# Two parameters that set the scale of a d shell

In 1942 Giulio Racah recast the electron repulsion within a d shell in three parameters, $A$, $B$ and $C$. For energy differences within one configuration, $B$ and $C$ suffice. Ligand-field chemists still rely on them: Tanabe–Sugano diagrams use $B$ as their energy unit, and a reduced $B$ in a complex is the usual measure of the nephelauxetic effect. Both uses depend on extracting the parameters soundly from term energies.

The free Mn²⁺ ion, $3d^5$, shows what that takes. Here its quartet excitation energies above $^6S$ come from Hartree–Fock calculations with orbitals optimized for each term. Each energy becomes a line of allowed $(B,C)$ pairs.

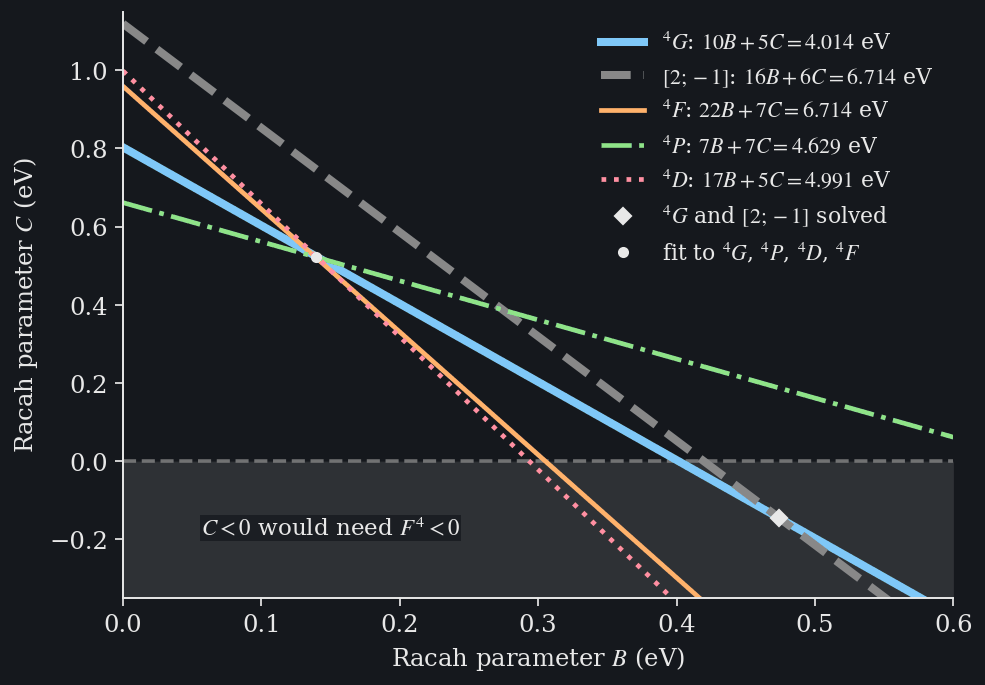

## From a line to a point

Start with the solid blue line. The $^4G$ energy alone permits a large $C$ with no $B$, or half as large a $B$ with no $C$. One excitation fixes a trade-off, not a parameter.

Add the dotted pink line for $^4D$. Both energies contain $5C$, so their difference is purely $7B$. On the left axis the lines start near 1.00 and 0.80 eV, and their slopes differ by $7/5$. They therefore meet at

$$B\approx\frac{1.00-0.80}{7/5}\approx0.14\ \text{eV}.$$

The height of that crossing gives $C$.

This pair has a practical counterpart. In the usual ligand-field model of octahedral Mn(II), the levels $^4A_1,{}^4E(G)$ and the upper $^4E(D)$ lie at $10B+5C$ and $17B+5C$, whatever the ligand-field splitting. Two assigned bands can thus yield $B$ before the splitting is known.

The orange line shows why the choice of pair matters. It runs almost parallel to the pink one, with slopes of $-3.14$ and $-3.40$. Raising one of these lines by only 0.01 eV on the $C$ axis moves their crossing by about 0.04 eV in $B$. For pink and the shallow green line, the same shift moves it by only about 0.004 eV. Energies that depend on $B$ and $C$ in different proportions make the better pair.

With all four coloured lines present, there are more equations than unknowns. Their near-common crossing at the round marker shows that one pair $(B,C)$ serves all four terms well, even though each has its own orbitals. It does not test the coefficients, because the calculations used the same term formulas.

## What an assignment can do

The dashed grey line uses the $^4F$ energy again, but with the formula for a single determinant, $[2;-1]$: starting from the high-spin sextet, an electron is taken from $m=-1$ and put with reversed spin into $m=2$. This determinant is an equal mixture of $^4G$ and $^4F$, so its coefficients are the averages of theirs:

$$\frac{(10B+5C)+(22B+7C)}{2}=16B+6C.$$

Equating that average to the energy of pure $^4F$ displaces the line. Its crossing with blue, at the diamond, falls in the shaded region. There $C$ is negative, which is impossible because $C$ is proportional to the positive Slater integral $F^4$.

Now follow grey to its crossing with green. Both parameters are positive there, so the sign check raises no alarm. But the crossing lies about 0.13 eV above the blue line. Since $C$ enters the $^4G$ energy five times, this pair would put $^4G$ about

$$5\times0.13\approx0.65\ \text{eV}$$

too high. A third energy exposes an error that two equations can absorb into reasonable-looking parameters.

For laboratory work, the origin of the energies matters too. The round marker describes Mn²⁺ at the Hartree–Fock level, without correlation beyond one configuration, and is not a spectroscopic reference. Parameters fitted to measured levels absorb some of that correlation, and two of them no longer do so well: for free Mn²⁺ such a fit misses $^4G$ by about 0.1 eV. The usual remedy is the Trees correction, an added term proportional to $L(L+1)$. A nephelauxetic ratio should therefore compare a complex and a free ion whose $B$ values were both obtained from spectra, with the same model.